# Minimum conductivity of a rinse liquid against flow charging

## Result

A liquid of permittivity $\varepsilon$, viscosity $\mu$ and conductivity $\kappa$ flows through an insulating nozzle of circular bore that joins two liquid-filled reservoirs. The wall has zeta potential $\zeta$. If no current flows outside the nozzle, the steady voltage between its ends has the magnitude

$$V=\frac{\varepsilon|\zeta|\,\Delta P}{\mu\kappa}, \tag{1}$$

and $V\le V_{\max}$ holds if and only if

$$\kappa\ \ge\ \kappa_{\min}=\frac{\varepsilon|\zeta|\,\Delta P}{\mu V_{\max}}. \tag{2}$$

**Premises.**

- The flow is steady, laminar and fully developed over the bore length $L$, and $\Delta P>0$ is the inlet pressure minus the outlet pressure over that length.
- The double layer is thin compared with the bore radius $a$.
- Surface conduction is left out, so the liquid in the bore conducts with its bulk conductivity.
- All liquid properties and $\zeta$ are uniform along the bore and belong to the liquid that is in it. If $\zeta$ depends on composition, (2) is an implicit condition, because $\zeta$ must be taken at the same composition as $\kappa$.

**Sign.** For $\zeta<0$ the outlet becomes positive with respect to the inlet.

## Question

Dilute ammonia flows through a silica nozzle of radius 50 µm and length 20 mm under a pressure drop of 100 kPa. The total ammonia concentration is 0.2 mol/m³, the temperature is 298 K, and the voltage between the ends must not exceed 5 V. How do the voltage and the minimum conductivity respond if one of the following changes is made and all else stays as it was?

- **A.** The pressure drop is doubled.
- **B.** The ammonia is diluted fourfold.
- **C.** The bore radius is reduced to 40 µm, (i) at the same pressure drop, (ii) at the same volume flow.
- **D.** The liquid is warmed, so that its viscosity falls.
- **E.** A resistor of 10¹⁰ Ω is connected between the two reservoirs.
- **F.** The zeta potential is allowed to follow the conductivity instead of staying fixed.

**Model parameters.** The following values are assumed: relative permittivity 80, viscosity 0.001 Pa s, density 1000 kg/m³, zeta potential −80 mV, base constant $K=$ 0.02 mol/m³ and a sum of the molar conductivities of the two ions $\Lambda=$ 0.025 S m²/mol. The numerical results are those of this model.

## Answer

| Case | $\kappa$ (mS/m) | $\kappa_{\min}$ (mS/m) | $V$ (V) | Limit kept? |
|---|---|---|---|---|
| Initial state | 1.35 | 1.13 | 4.20 | yes |
| A: pressure drop doubled | 1.35 | 2.27 | 8.39 | no |
| B: diluted fourfold | 0.579 | 1.13 | 9.78 | no |
| C(i): narrower, same pressure drop | 1.35 | 1.13 | 4.20 | yes |
| C(ii): narrower, same flow | 1.35 | 2.77 | 10.2 | no |
| D: warmed | 1.69 | 1.42 | 4.20 | yes |
| E: resistor connected | 1.35 | 0.879 | 3.53 | yes |
| F: zeta potential follows $\kappa$ | 1.35 | 1.15 | 4.20 | yes |

## Proof of the result

**Streaming current.** Let $r$ be the distance from the axis and $G=\Delta P/L$. The pressure-driven velocity is

$$u(r)=\frac{G}{4\mu}(a^2-r^2).$$

Let $\psi(r)$ be the double-layer potential, with $\psi(a)=\zeta$ and $\psi=0$ in neutral liquid. Poisson's equation gives the charge density

$$\rho_e=-\frac{\varepsilon}{r}\frac{d}{dr}\!\left(r\frac{d\psi}{dr}\right).$$

The current carried by the flow, counted positive towards the outlet, is

$$I_s=\int_0^a\rho_e u\,2\pi r\,dr=2\pi\varepsilon\int_0^a r\frac{d\psi}{dr}\frac{du}{dr}\,dr .$$

The boundary term of this integration by parts vanishes, because $u(a)=0$ and $r\,d\psi/dr=0$ on the axis. With $du/dr=-Gr/(2\mu)$, a second integration by parts yields

$$I_s=-\frac{\pi\varepsilon G}{\mu}\int_0^a r^2\frac{d\psi}{dr}\,dr=-\frac{\varepsilon A\,\Delta P}{\mu L}\,(\zeta-\bar\psi), \tag{3}$$

where $A=\pi a^2$ and $\bar\psi=(2/a^2)\int_0^a\psi\, r\,dr$ is the mean of $\psi$ over the cross-section. For a thin double layer $\bar\psi/\zeta\to0$, and

$$I_s=-\frac{\varepsilon\zeta A\,\Delta P}{\mu L}. \tag{4}$$

For $\zeta<0$ this current is positive: the liquid carries positive charge to the outlet.

**Return current.** Let $\phi$ be the potential outside the double layer and $V_o=\phi_{\text{out}}-\phi_{\text{in}}$. The axial field is $E=-V_o/L$, and it drives the conduction current $-\kappa A V_o/L$. In the steady open-circuit state the two currents add to zero:

$$-\frac{\varepsilon\zeta A\,\Delta P}{\mu L}-\frac{\kappa A V_o}{L}=0
\quad\Longrightarrow\quad V_o=-\frac{\varepsilon\zeta\,\Delta P}{\mu\kappa}.$$

The magnitude is (1), and the sign is the one stated. At fixed $\varepsilon$, $\zeta$, $\mu$ and $\Delta P$, $V$ falls as $\kappa$ rises, so $V\le V_{\max}$ is equivalent to (2).

**Electroosmosis.** The field also moves the liquid, with velocity $(\varepsilon/\mu)(\psi-\zeta)E$ at distance $w$ from a locally flat wall. The charge carried by this motion gives, per unit length of perimeter, the current

$$\int_0^\infty\rho_e\,\frac{\varepsilon}{\mu}(\psi-\zeta)E\,dw=\frac{\varepsilon^2E}{\mu}\int_0^\infty\left(\frac{d\psi}{dw}\right)^2dw .$$

It is proportional to $E$ and to the perimeter, so it is a part of surface conduction and is left out by premise.

**Thickness of the double layer.** Take the Poisson–Boltzmann equation for monovalent ions of concentration $x$ each, with the Debye length

$$\lambda=\sqrt{\frac{\varepsilon k_BT}{2e^2N_Ax}} .$$

Let $f=e|\psi|/(k_BT)$, which obeys $\lambda^2\nabla^2f=\sinh f$, and let $g$ solve $\lambda^2\nabla^2g=g$ with the same wall value. Then $\lambda^2\nabla^2(f-g)=\sinh f-g\ge f-g$. A positive interior maximum of $f-g$ would contradict this inequality, so $f\le g$. The mean of $g$ follows from $g\propto I_0(r/\lambda)$, and with $I_1<I_0$

$$0\le\frac{\bar\psi}{\zeta}\le\frac{2\lambda}{a}\,\frac{I_1(a/\lambda)}{I_0(a/\lambda)}<\frac{2\lambda}{a}. \tag{5}$$

By (3), the finite thickness lowers the streaming current by a fraction smaller than $2\lambda/a$. Among the compositions and radii in the table this bound is largest in case B, where it is 0.0026.

**Laminar flow.** The mean velocity is $a^2\Delta P/(8\mu L)$. The Reynolds number, formed with the bore diameter, is 156 in the initial state and at most 312 in the cases of the table. Both lie below 2000, the assumed limit for laminar flow.

## Initial state

Ammonia reacts according to $\mathrm{NH_3+H_2O\rightleftharpoons NH_4^++OH^-}$. Let $c$ be the total ammonia concentration and $x$ that of each ion. With activity coefficients of one, and with these two ions as the sole charge carriers,

$$\frac{x^2}{c-x}=K,\qquad x=\frac{\sqrt{K^2+4Kc}-K}{2},\qquad \kappa=\Lambda x. \tag{6}$$

This gives $x=$ 0.0540 mol/m³ and $\kappa=$ 1.35 mS/m. The streaming current (4) is 2.23 nA, and the voltage (1) is 4.20 V.

The minimum conductivity (2) is 1.13 mS/m. Inverting (6) as $c=x+x^2/K$ with $x=\kappa_{\min}/\Lambda$ turns it into a minimum ammonia concentration of 0.148 mol/m³. The initial concentration lies above it.

## The changes, one by one

### A. Pressure drop doubled

**Reasoning.** The flow carries charge at a rate proportional to $\Delta P$, while the conductance of the bore is unchanged. A doubled streaming current therefore needs a doubled voltage to return it. The minimum conductivity doubles too.

**Calculation.** The voltage rises from 4.20 V to 8.39 V. The limit is exceeded until the conductivity is raised to 2.27 mS/m.

### B. Ammonia diluted fourfold

**Reasoning.** Fewer ions carry the return current, so the voltage rises. At fixed $\zeta$ the streaming current does not depend on the ion concentration, and $\kappa_{\min}$ stays where it was. The voltage rises by less than a factor of four, because dilution ionises a larger fraction of the ammonia.

The factor can be enclosed. Let $x'$ be the ion concentration after dilution, $q=x/x'>1$ and $y=x'/K$. From $c=x+x^2/K$ before and after,

$$4=q\,\frac{1+qy}{1+y}.$$

The fraction lies between 1 and $q$, so $q<4<q^2$, that is, $2<q<4$. By (1), $V$ rises by the factor $q$.

**Calculation.** Equation (6) gives $q=$ 2.33. The conductivity falls to 0.579 mS/m, below the minimum, and the voltage rises to 9.78 V.

### C. Narrower bore

**Reasoning, same pressure drop.** Streaming current and conductance are both proportional to $A/L$. Their ratio contains neither radius nor length, so the voltage does not change.

**Reasoning, same volume flow.** A narrower bore needs a higher pressure drop, and the voltage follows the pressure drop. Pressure-driven flow alone gives $Q=\pi a^4\Delta P/(8\mu L)$, which suggests $V\propto a^{-4}$. The streaming field also drives a slip velocity $\varepsilon|\zeta|V/(\mu L)$ back towards the inlet. With $V$ from (1),

$$Q=\frac{\pi a^4\Delta P}{8\mu L}(1-b),\qquad b=\frac{8\varepsilon^2\zeta^2}{\mu\kappa a^2}. \tag{7}$$

If $a'$ and $b'$ belong to the narrower bore, equal flow requires

$$\frac{V'}{V}=\frac{\Delta P'}{\Delta P}=\left(\frac{a}{a'}\right)^4\frac{1-b}{1-b'} .$$

**Calculation.** Here $b'=$ 1.2 × 10⁻⁵, and the voltage factor is 2.44. The pressure drop becomes 244 kPa and the voltage 10.2 V. The minimum conductivity grows by the same factor, to 2.77 mS/m.

### D. Warmer liquid

**Reasoning.** The warming is modelled by a lower viscosity, with ion mobilities inversely proportional to $\mu$ and with $\varepsilon$, $\zeta$, $K$ and $c$ held fixed. A thinner liquid flows faster and carries more charge, but its ions also return faster. Since $\kappa\propto1/\mu$, the product $\mu\kappa$ in (1) stays constant, and so does the voltage.

The minimum conductivity nevertheless rises as $1/\mu$. A threshold computed for the cold liquid is therefore too low for a conductivity measured in the warm liquid. The ratio $\kappa/\kappa_{\min}$ does not change.

**Calculation.** For an assumed viscosity of 0.0008 Pa s after warming, $\kappa$ rises to 1.69 mS/m and $\kappa_{\min}$ to 1.42 mS/m. The voltage remains 4.20 V.

### E. Resistor between the reservoirs

**Reasoning.** The resistor $R_x$ offers the charge a second way back, in parallel with the liquid in the bore. The voltage falls. With the bore resistance $R_n=L/(\kappa A)$, the current balance is $|I_s|=V/R_n+V/R_x$, hence

$$V=\frac{\varepsilon|\zeta|\,\Delta P}{\mu\kappa}\,\frac{R_x}{R_x+R_n}. \tag{8}$$

Setting $V\le V_{\max}$ in the current balance gives the relaxed condition

$$\kappa\ \ge\ \frac{\varepsilon|\zeta|\,\Delta P}{\mu V_{\max}}-\frac{L}{AR_x}. \tag{9}$$

The geometry now enters even at fixed pressure drop, because the resistor does not scale with $A/L$.

**Calculation.** The bore resistance is 1.89 × 10⁹ Ω. The voltage falls from 4.20 V to 3.53 V, and the minimum conductivity falls to 0.879 mS/m.

The conductivity $\kappa$ is varied in the plot of the voltage for the initial pressure drop of 100 kPa, for twice that pressure drop (change A), and for the initial pressure drop with the resistor of 10¹⁰ Ω; the relative permittivity of 80, the zeta potential of −80 mV, the viscosity of 0.001 Pa s, the bore radius of 50 µm and the length of 20 mm are held fixed. Each curve falls as $\kappa$ rises and meets the limit of 5 V at its own minimum conductivity. At the initial conductivity, only the curve for the doubled pressure drop lies above the limit.

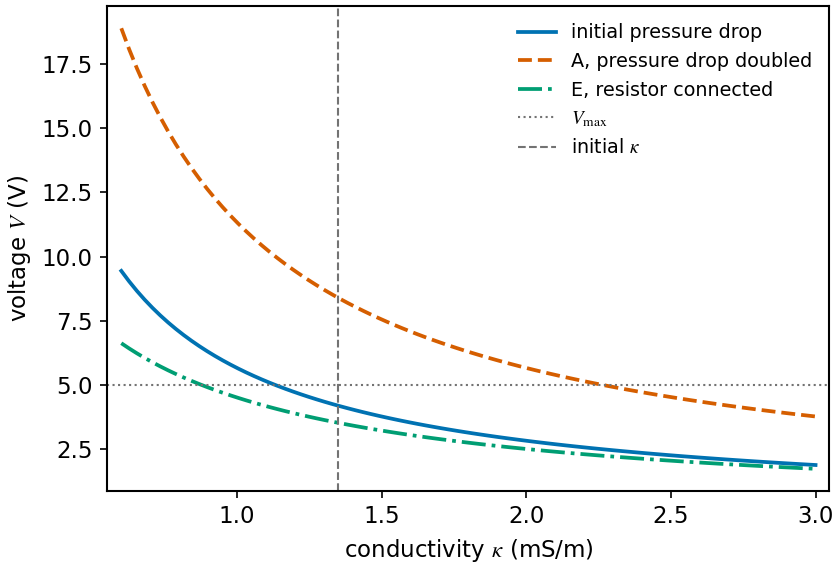

### F. Zeta potential follows the conductivity

**Reasoning.** Suppose that $|\zeta|$ grows as the liquid becomes less conducting. At the initial composition nothing changes. The old threshold, however, lies at a lower conductivity, where $|\zeta|$ is now larger than the value used to compute it. The true threshold is therefore higher.

Let $\kappa_0$ and $\zeta_0$ be the initial values, and assume

$$|\zeta|=|\zeta_0|\left(1-s\log_{10}\frac{\kappa}{\kappa_0}\right),$$

with an assumed slope $s|\zeta_0|$ of 20 mV per decade. With $y=\kappa/\kappa_0$ and $y_0=\kappa_{\min}/\kappa_0$ from the fixed-$\zeta$ result, the threshold solves

$$y=y_0\,(1-s\log_{10}y). \tag{10}$$

The left side rises with $y$ and the right side falls, so there is one root. At $y=y_0<1$ the right side is the larger, hence $y>y_0$. Inserting this inequality into the right side of (10) gives the upper bound

$$y_0<y<y_0\,(1-s\log_{10}y_0).$$

**Calculation.** The bounds place the threshold between 1.133 and 1.155 mS/m, and the root of (10) is 1.153 mS/m.

The same dependence strengthens the effect of dilution. If change B is made under this law, the voltage becomes 10.7 V instead of 9.78 V, because the streaming current rises while the conductivity falls.